# Appendix A. The phonon sideband as a convolution series and its deconvolution

## A.1 Premises and conventions

A localised centre in a crystal makes an optical transition from an initial electronic state $i$ to a final electronic state $f$. The derivation rests on five premises.

1. Both electronic states are nondegenerate, and each vibronic state is the product of an electronic and a vibrational wave function (adiabatic approximation).
2. The transition rate follows from the golden rule, with a transition dipole that does not depend on the nuclear coordinates (Condon approximation). The vibronic levels have no width.
3. The lattice is harmonic in both electronic states, with the same normal modes $k$ and the same phonon energies $\varepsilon_k>0$. The transition shifts the equilibrium positions of the modes (linear coupling).
4. The temperature is $T=0$: before the transition the lattice is in the vibrational ground state belonging to $i$.
5. In the limit of a large crystal the total coupling strength is finite, and its distribution over phonon energy is a bounded function. Both quantities are defined in Section A.3.

Let $b_k^\dagger$ and $b_k$ be the phonon operators of state $i$, with $[b_k,b_l^\dagger]=\delta_{kl}$, and let energies be counted from the vibrational ground state of $i$. By premise 3 the two vibrational Hamiltonians are

$$
H_i=\sum_k\varepsilon_k b_k^\dagger b_k ,\qquad
H_f=H_i+V_0+\sum_k\lambda_k\,(b_k+b_k^\dagger), \tag{A1}
$$

where $V_0$ is the difference of the electronic energies at the initial equilibrium positions and the coupling constants $\lambda_k$ are real. The shifted operators $c_k=b_k+\lambda_k/\varepsilon_k$ obey the same commutation relations as the $b_k$. Completing the square gives

$$
H_f=E_0+\sum_k\varepsilon_k c_k^\dagger c_k ,\qquad
E_0=V_0-\sum_k\frac{\lambda_k^2}{\varepsilon_k}. \tag{A2}
$$

The zero-phonon line lies at the photon energy $|E_0|$. Throughout, $E\ge 0$ denotes the vibrational energy left in the lattice by the transition. The photon energy is then $|E_0|+E$ in absorption and $|E_0|-E$ in emission, so that one function of $E$ describes both cases.

By premise 2 the rate into a final vibrational state is the squared overlap of that state with the initial one, multiplied by an electronic factor and by a function of the photon energy. The line shape $I(E)$ is defined as the spectrum with these two factors divided out:

$$
I(E)=\sum_{\{n_k\}}\bigl|\langle f,\{n_k\}|i,0\rangle\bigr|^2\,
\delta\Bigl(E-\sum_k n_k\varepsilon_k\Bigr). \tag{A3}
$$

Here $n_k$ is the number of phonons in mode $k$ of the final state. The final vibrational states form a complete set, so $I$ has unit area.

All functions of $E$ are taken to vanish for $E<0$, and a delta function at the origin counts with its full weight in integrals that start there. The convolution and the Fourier transform are defined by

$$
(A*B)(E)=\int_0^E A(E')\,B(E-E')\,dE',\qquad
\tilde A(\tau)=\int_0^\infty A(E)\,e^{-iE\tau}\,dE, \tag{A4}
$$

where $\tau$ is real and has the dimension of an inverse energy. With this convention the transform of $A*B$ is $\tilde A\tilde B$ (convolution theorem). The $n$-fold self-convolution of $A$ is written $A_n$, with $A_0=\delta(E)$ and $A_{n+1}=A*A_n$.

## A.2 Franck–Condon weights

Consider one mode and drop its index. The initial ground state obeys $b|i,0\rangle=0$. It is therefore an eigenstate of the shifted operator:

$$
c\,|i,0\rangle=\frac{\lambda}{\varepsilon}\,|i,0\rangle .
$$

The final states are $|f,n\rangle=(c^\dagger)^n|f,0\rangle/\sqrt{n!}$. Letting $c^n$ act to the right gives

$$
\langle f,n|i,0\rangle=\frac{\langle f,0|c^n|i,0\rangle}{\sqrt{n!}}
=\frac{(\lambda/\varepsilon)^n}{\sqrt{n!}}\,\langle f,0|i,0\rangle .
$$

The squared moduli must sum to one, which requires $|\langle f,0|i,0\rangle|^2\exp(\lambda^2/\varepsilon^2)=1$. With the index restored, the probability of creating $n$ phonons in mode $k$ is the Poisson weight

$$
P_k(n)=e^{-S_k}\,\frac{S_k^{\,n}}{n!},\qquad S_k=\frac{\lambda_k^2}{\varepsilon_k^2}. \tag{A5}
$$

Both Hamiltonians are sums over the same independent modes. The squared overlap in (A3) is thus the product of the $P_k(n_k)$ over all $k$.

## A.3 The convolution series

The Fourier transform turns each delta function in (A3) into the product $\prod_k e^{-in_k\varepsilon_k\tau}$. The sum over the occupation numbers then factorises, and each factor is an exponential series:

$$
\tilde I(\tau)=\prod_k\sum_{n=0}^\infty e^{-S_k}\frac{\bigl(S_k e^{-i\varepsilon_k\tau}\bigr)^n}{n!}
=\exp\Bigl[\sum_k S_k\bigl(e^{-i\varepsilon_k\tau}-1\bigr)\Bigr]. \tag{A6}
$$

Define the Huang–Rhys factor $S$ and the normalised one-phonon density $g$ by

$$
S=\sum_k S_k,\qquad S\,g(E)=\sum_k S_k\,\delta(E-\varepsilon_k). \tag{A7}
$$

The function $g$ is the density of phonon states weighted with the coupling; it is nonnegative and has unit area. Premise 5 states that in the limit of a large crystal $S$ is finite and $g(E)\le G$ for some constant $G$. In these terms (A6) reads

$$
\tilde I(\tau)=\exp\bigl\{S\,[\tilde g(\tau)-1]\bigr\}
=e^{-S}\sum_{n=0}^\infty\frac{S^n}{n!}\,\tilde g(\tau)^n . \tag{A8}
$$

By the convolution theorem $\tilde g^{\,n}$ is the transform of $g_n$. Each $g_n$ is nonnegative and has unit area, and the coefficients $S^n/n!$ have a finite sum, so the series $\sum_n S^n g_n/n!$ may be transformed term by term. Since the Fourier transform is one-to-one,

$$
\boxed{\,I(E)=e^{-S}\sum_{n=0}^\infty\frac{S^n}{n!}\,g_n(E)\,} \tag{A9}
$$

The term of order $n$ is the $n$-phonon band, with area $e^{-S}S^n/n!$ and shape $g_n$. The term $n=0$ is the zero-phonon line, and the remaining terms form the sideband:

$$
I(E)=e^{-S}\delta(E)+I_{\rm sb}(E),\qquad
I_{\rm sb}(E)=e^{-S}\sum_{n=1}^\infty\frac{S^n}{n!}\,g_n(E). \tag{A10}
$$

Three properties follow.

**The sideband is bounded.** For $n\ge1$, $g_n=g*g_{n-1}$ is an average of values of $g$ with a weight of unit area, so $g_n\le G$. The series for $I_{\rm sb}$ therefore converges uniformly, and $I_{\rm sb}\le(1-e^{-S})G$. The sideband contains no delta function, and the weight of the zero-phonon line is $W_0=e^{-S}$.

**Jumps belong to the one-phonon band.** The convolution of a bounded function with an integrable one is continuous. Hence every $g_n$ with $n\ge2$ is continuous, and by uniform convergence so is their sum in (A10). A jump of $I_{\rm sb}$ is a jump of $g$ at the same energy, multiplied by $Se^{-S}$.

**The moments of $g$ fix the centroid and the width.** Let $g$ have a finite second moment, and let $\langle\dots\rangle_g$ denote an average over $g$. The exponent in (A8) expands as $-iS\langle E\rangle_g\tau-\tfrac12S\langle E^2\rangle_g\tau^2+o(\tau^2)$. For a distribution with mean $\bar E$ and variance $\sigma^2$, the logarithm of the transform begins with $-i\bar E\tau-\tfrac12\sigma^2\tau^2$. Comparison gives, for the whole band including the zero-phonon line,

$$
\bar E=S\,\langle E\rangle_g,\qquad \sigma^2=S\,\langle E^2\rangle_g . \tag{A11}
$$

## A.4 Inversion in the Fourier domain

Solving (A8) for $\tilde g$ requires a logarithm, whose existence and branch must be settled. Because $g$ is nonnegative with unit area, $|\tilde g|\le1$, and so

$$
|\tilde I(\tau)|=\exp\bigl\{S\,[\operatorname{Re}\tilde g(\tau)-1]\bigr\}\ge e^{-2S}>0 . \tag{A12}
$$

Thus $\tilde I$ has no zero on the real axis. Define $\ln\tilde I(\tau)$ as the logarithm that is continuous in $\tau$ and vanishes at $\tau=0$, where $\tilde I=1$. This definition is unique: two such logarithms differ by $2\pi i$ times a continuous integer-valued function that vanishes at the origin, and such a function vanishes everywhere.

The exponent $S(\tilde g-1)$ is continuous because $g$ is integrable, and it vanishes at $\tau=0$. It is therefore this logarithm, and $S\tilde g=\ln\tilde I+S$. Being bounded and integrable, $g$ is also square integrable. By Plancherel's theorem the inverse transform converges in the mean square and gives

$$
\boxed{\,S\,g(E)=\frac1{2\pi}\int_{-\infty}^{\infty}\bigl[\ln\tilde I(\tau)+S\bigr]\,e^{iE\tau}\,d\tau\,} \tag{A13}
$$

The constant $S$ on the right is fixed by the spectrum itself. It follows from the weight of the zero-phonon line. It also follows from the behaviour at large $\tau$, since $\tilde g\to0$ by the Riemann–Lebesgue lemma:

$$
S=-\ln W_0=-\lim_{|\tau|\to\infty}\ln|\tilde I(\tau)| . \tag{A14}
$$

The imaginary part of the continuous logarithm is $S\operatorname{Im}\tilde g$, whose magnitude cannot exceed $S$. For $S<\pi$ the continuous logarithm therefore coincides with the principal value. For larger $S$ it is obtained by following the phase of $\tilde I$ continuously from $\tau=0$.

The normalisation of the spectrum drops out if the sideband is divided by the area of the zero-phonon line. Define the reduced sideband

$$
h(E)=\frac{I_{\rm sb}(E)}{W_0}=\sum_{n=1}^\infty\frac{S^n}{n!}\,g_n(E). \tag{A15}
$$

Its area is $e^S-1$, and it is bounded by $M=(e^S-1)G$. Since $\tilde I=e^{-S}(1+\tilde h)$, the inversion takes the form

$$
S\,\tilde g(\tau)=\ln\bigl[1+\tilde h(\tau)\bigr],\qquad
S=\ln\Bigl[1+\int_0^\infty h(E)\,dE\Bigr], \tag{A16}
$$

with the continuous branch that is real at $\tau=0$.

## A.5 The Volterra recursion

The relation between $g$ and $I$ can also be written as an integral equation in energy. Let $EA$ denote the function $E\,A(E)$. Writing $E=E'+(E-E')$ under the convolution integral gives the product rule

$$
E\,(A*B)=(EA)*B+A*(EB). \tag{A17}
$$

For self-convolutions it implies

$$
E\,A_n=n\,(EA)*A_{n-1},\qquad n\ge1 . \tag{A18}
$$

The proof is by induction. For $n=1$ the statement is an identity, because $A_0$ is the delta function. If it holds for $n$, then (A17) gives

$$
E\,A_{n+1}=(EA)*A_n+A*(EA_n)=(EA)*A_n+n\,(EA)*A_n ,
$$

which is the statement for $n+1$.

Now multiply (A9) by $E$. The term $n=0$ drops out because $E\,\delta(E)=0$. In the other terms the factor $n$ from (A18) cancels against the factorial. All terms are nonnegative, so sum and integral may be interchanged:

$$
E\,I=e^{-S}\sum_{n=1}^\infty\frac{S^n}{(n-1)!}\,(Eg)*g_{n-1}=S\,(Eg)*I . \tag{A19}
$$

Inserting the decomposition (A10) on both sides yields

$$
\boxed{\,E\,I_{\rm sb}(E)=e^{-S}S\,E\,g(E)+S\int_0^E E'\,g(E')\,I_{\rm sb}(E-E')\,dE'\,} \tag{A20}
$$

The first term on the right is the one-phonon band multiplied by $E$. The integral supplies all bands with two or more phonons, and it involves the sideband at energies up to $E$ and no higher.

### From the one-phonon density to the sideband

For given $S$ and $g$, equation (A20) has one bounded solution. To see this, let $d(E)$ be the difference of two bounded solutions. It obeys (A20) without the first term on the right. Dividing by $E>0$ and using $E'/E\le1$ and $g\le G$ gives

$$
|d(E)|\le SG\int_0^E|d(E')|\,dE' .
$$

Grönwall's inequality then forces $d=0$. The recursion and the series (A10) thus define the same sideband for $E>0$.

### From the sideband to the one-phonon density

Multiply (A20) by $e^S$ and introduce the unknown $\varphi(E)=S\,E\,g(E)$. The result is

$$
\varphi(E)+\int_0^E h(E-E')\,\varphi(E')\,dE'=E\,h(E). \tag{A21}
$$

This is a linear Volterra equation of the second kind, whose kernel and right-hand side are both given by the reduced sideband. Substituting $\varphi=Eh-h*\varphi$ repeatedly into itself gives, after $N$ steps,

$$
\varphi=\sum_{n=1}^{N}(-1)^{n-1}(Eh)*h_{n-1}+(-1)^N\,h_N*\varphi . \tag{A22}
$$

From $h\le M$, one integration for each convolution gives

$$
h_n(E)\le\frac{M^nE^{\,n-1}}{(n-1)!}. \tag{A23}
$$

Let $\varphi$ be any solution with $|\varphi|\le K$ on the interval $[0,E]$. The last term of (A22) is then at most $K(ME)^N/N!$ in magnitude, which tends to zero as $N\to\infty$. Every solution that is bounded on finite intervals therefore equals the infinite series, and the solution is unique. By (A18), $(Eh)*h_{n-1}=E\,h_n/n$. Division by $E$ gives

$$
\boxed{\,S\,g(E)=\sum_{n=1}^\infty\frac{(-1)^{n-1}}{n}\,h_n(E)\,} \tag{A24}
$$

By (A23) the sum of the magnitudes of the terms is at most $(e^{ME}-1)/E$. The series thus converges absolutely at every $E>0$, whatever the value of $S$. Its terms are the inverse transforms of the terms of the power series of $\ln(1+\tilde h)$. That power series diverges at $\tau=0$ when $e^S-1>1$, that is for $S>\ln2$, whereas (A24) remains valid.

Equation (A24) has two further consequences. First, $Sg$ on an interval $[0,E]$ is determined by $h$ on the same interval. If $g$ vanishes above a highest phonon energy, the reduced sideband below that energy determines $S$ and $g$, and through (A9) the whole spectrum. Second, $g$ is nonnegative by (A7). A spectrum for which the right-hand side of (A24) is negative over an interval is therefore incompatible with premises 1 to 5.

## A.6 The recursion on an energy grid

In place of premise 5, let all phonon energies be multiples of a step $\Delta$, up to a highest one. Let $s_l$ be the sum of the $S_k$ of the modes with energy $l\Delta$. The spectrum then consists of lines, $I(E)=\sum_j p_j\,\delta(E-j\Delta)$. With $z=e^{-i\Delta\tau}$, equation (A6) becomes

$$
\sum_{j\ge0}p_jz^j=\exp\Bigl[\sum_{l\ge1}s_l\,(z^l-1)\Bigr].
$$

Apply $z\,d/dz$ to both sides. On the right this multiplies the exponential by $\sum_l l\,s_lz^l$. Equating the coefficients of $z^j$ gives

$$
j\,p_j=\sum_{l=1}^{j}l\,s_l\,p_{j-l},\qquad p_0=e^{-S}. \tag{A25}
$$

The term $l=j$ contains $s_j$, and the other terms contain couplings of lower index. In terms of the ratios $r_j=p_j/p_0$, the couplings follow one after another from

$$
s_j=r_j-\frac1j\sum_{l=1}^{j-1}l\,s_l\,r_{j-l},\qquad j=1,2,\dots \tag{A26}
$$

The same recursion results for a continuous sideband with $h(0)=0$ when the integral in (A21) is replaced by the trapezoidal rule with step $\Delta$. The two end terms vanish because $\varphi(0)=0$ and $h(0)=0$. The remaining terms reproduce (A26) with $r_j=\Delta\,h(j\Delta)$, and $s_j$ is then the grid estimate of $\Delta\,S\,g(j\Delta)$.

## A.7 Numerical illustration: a model of Sm²⁺ in KBr

### The model

The Sm²⁺ centre is represented by two electronic states that obey premises 1 to 5. The KBr host is represented by an isotropic elastic continuum of density $\rho$. The transition energy is assumed to change by $D\,\nabla\!\cdot\mathbf u$, where $\nabla\!\cdot\mathbf u$ is the dilatation at the centre. The deformation potential is an assumed parameter, $D$ = 0.6 eV, and the coupling strength and spectrum that follow are those of the model.

Transverse waves carry no dilatation and do not couple. The longitudinal waves are assigned the energies $\varepsilon=\hbar vq$ up to a Debye wave number $q_D$, chosen to give one longitudinal mode per primitive cell. The rock-salt structure has four primitive cells in a cube of edge $a$, so

$$
\rho=\frac{4(m_{\rm K}+m_{\rm Br})}{a^3},\qquad
q_D=\frac{(24\pi^2)^{1/3}}{a},\qquad E_D=\hbar vq_D . \tag{A27}
$$

In a cubic crystal the stiffness for a uniaxial strain along a unit vector $\mathbf n$ is $C_{11}-2(C_{11}-C_{12}-2C_{44})(n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2)$. The last bracket averages to $1/5$ over all directions. The sound velocity of the model is defined by the averaged stiffness:

$$
\rho v^2=\frac{3C_{11}+2C_{12}+4C_{44}}{5}. \tag{A28}
$$

The compiled values used are $a$ = 6.6 Å (300 K, listed by Wikipedia) and $C_{11}$ = 34.76 GPa, $C_{12}$ = 5.7 GPa, $C_{44}$ = 5.07 GPa (Oses 2018). The masses are $m_{\rm K}$ = 39.098 amu and $m_{\rm Br}$ = 79.904 amu. They give $\rho$ = 2750 kg/m³, $v$ = 3140 m/s, $q_D$ = 9.37 nm⁻¹ and $E_D$ = 19.4 meV.

In a volume $\mathcal V$, a longitudinal mode has the zero-point displacement amplitude $(\hbar/2\rho\mathcal Vvq)^{1/2}$, and its dilatation amplitude is $q$ times as large. With the phases of the operators chosen to make the coupling real,

$$
\lambda_q^2=\frac{D^2\hbar q}{2\rho\mathcal Vv},\qquad
S_q=\frac{\lambda_q^2}{(\hbar vq)^2}=\frac{D^2}{2\rho\mathcal V\hbar v^3q}.
$$

A shell of thickness $dq$ holds $\mathcal Vq^2dq/2\pi^2$ modes. Equation (A7) then gives $Sg\,dE=D^2q\,dq/(4\pi^2\rho\hbar v^3)$, and hence

$$
S=\frac{D^2q_D^2}{8\pi^2\rho\hbar v^3},\qquad
g(E)=\frac{2E}{E_D^2}\quad(0\le E<E_D), \tag{A29}
$$

with $g=0$ above $E_D$. The result is $S$ = 1.14. This lies between $\ln2$ and $\pi$, so the principal logarithm may be used in (A13), although the power series of $\ln(1+\tilde h)$ diverges at $\tau=0$.

The zero-phonon line has the weight 0.320. The one-phonon band has the weight 0.365, the two-phonon band 0.208, and all higher bands together 0.108. From (A11), the centroid is $\bar E=2SE_D/3$ = 14.8 meV and the standard deviation is $\sigma=E_D\sqrt{S/2}$ = 14.7 meV.

### The sideband

Introduce $x=E/E_D$ and the dimensionless functions $\gamma(x)=E_D\,g$ and $\eta(x)=E_D\,h$. Let $\psi_m(x)=x^{m-1}/(m-1)!$ for $x>0$ and $\psi_m=0$ for $x<0$. Euler's beta integral gives $\psi_m*\psi_l=\psi_{m+l}$. The density (A29) is

$$
\gamma(x)=2\,[\psi_2(x)-\psi_1(x-1)-\psi_2(x-1)].
$$

In its $n$-fold convolution, terms with two or more shifted factors vanish for $x<2$. A single shifted factor can be chosen in $n$ ways. For $0\le x<2$, therefore,

$$
\gamma_n(x)=2^n\,[\psi_{2n}(x)-n\,\psi_{2n-1}(x-1)-n\,\psi_{2n}(x-1)],\qquad
\eta(x)=\sum_{n=1}^\infty\frac{S^n}{n!}\,\gamma_n(x). \tag{A30}
$$

The sum is evaluated through $n=8$. Since $\gamma_n\le2$, the omitted terms contribute at most $2\sum_{n>8}S^n/n!$ = 2.0 × 10⁻⁵ to $\eta$. The fraction of the sideband area that lies above the highest phonon energy is $1-(e^S-1)^{-1}\int_0^1\eta\,dx$ = 0.412.

### The deconvolution

The sideband (A30) is sampled with the step $\Delta=E_D/12$ = 1.62 meV, so that $r_j=\eta(j/12)/12$ for $j=1,\dots,21$. At $x=1$, where $\eta$ drops by $2S$, the mean of the two one-sided limits is used; this amounts to applying the trapezoidal rule separately on each side of the jump. The recursion (A26) turns these samples into the $s_j$. With $S$ taken from the zero-phonon weight by (A14), the recovered density is $\gamma(j/12)=12\,s_j/S$.

| $x$ | $E$ (meV) | Sideband $\eta$, from (A30) | Recovered $\gamma$, from (A26) | Model $\gamma$, from (A29) |
|---|---|---|---|---|
| 1/4 | 4.85 | 0.577 | 0.5007 | 1/2 |
| 1/2 | 9.70 | 1.195 | 1.0013 | 1 |
| 3/4 | 14.6 | 1.898 | 1.5018 | 3/2 |
| 5/4 | 24.3 | 0.721 | 0.0012 | 0 |
| 3/2 | 29.1 | 0.817 | 0.0003 | 0 |
| 7/4 | 34.0 | 0.685 | -0.0003 | 0 |

At $x=3/4$, processes with two or more phonons supply the fraction $1-S\gamma/\eta$ = 0.0985 of the sideband. In the last three rows they supply all of it. The recursion removes this contribution in both regions: at the six tabulated energies the recovered $\gamma$ differs from that of the model by at most 0.0018. The recovered couplings sum to $\sum_j s_j$ = 1.143, compared with the model's $S$ = 1.141.

The recovered values $12\,s_j$, shown as points in the figure, follow the one-phonon band $S\gamma$ up to $x=1$ and lie close to zero beyond it, where the sideband is still large; the point at $x=1$ falls near the middle of the jump. The curves are the sideband (A30) and its two parts for $S$ = 1.14 and $E_D$ = 19.4 meV. The jump belongs entirely to the one-phonon band, while the sum of the bands with two or more phonons is continuous.

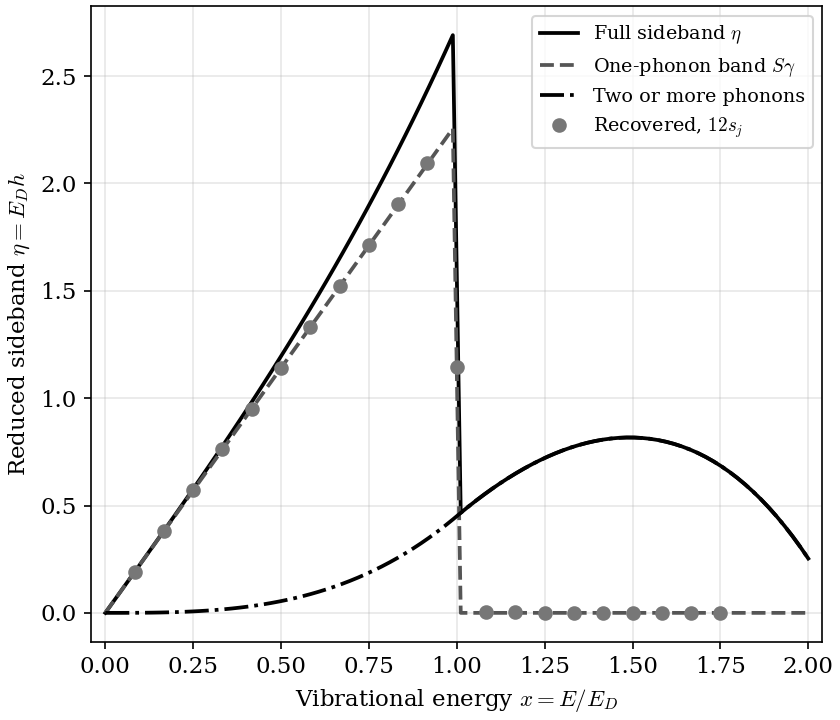

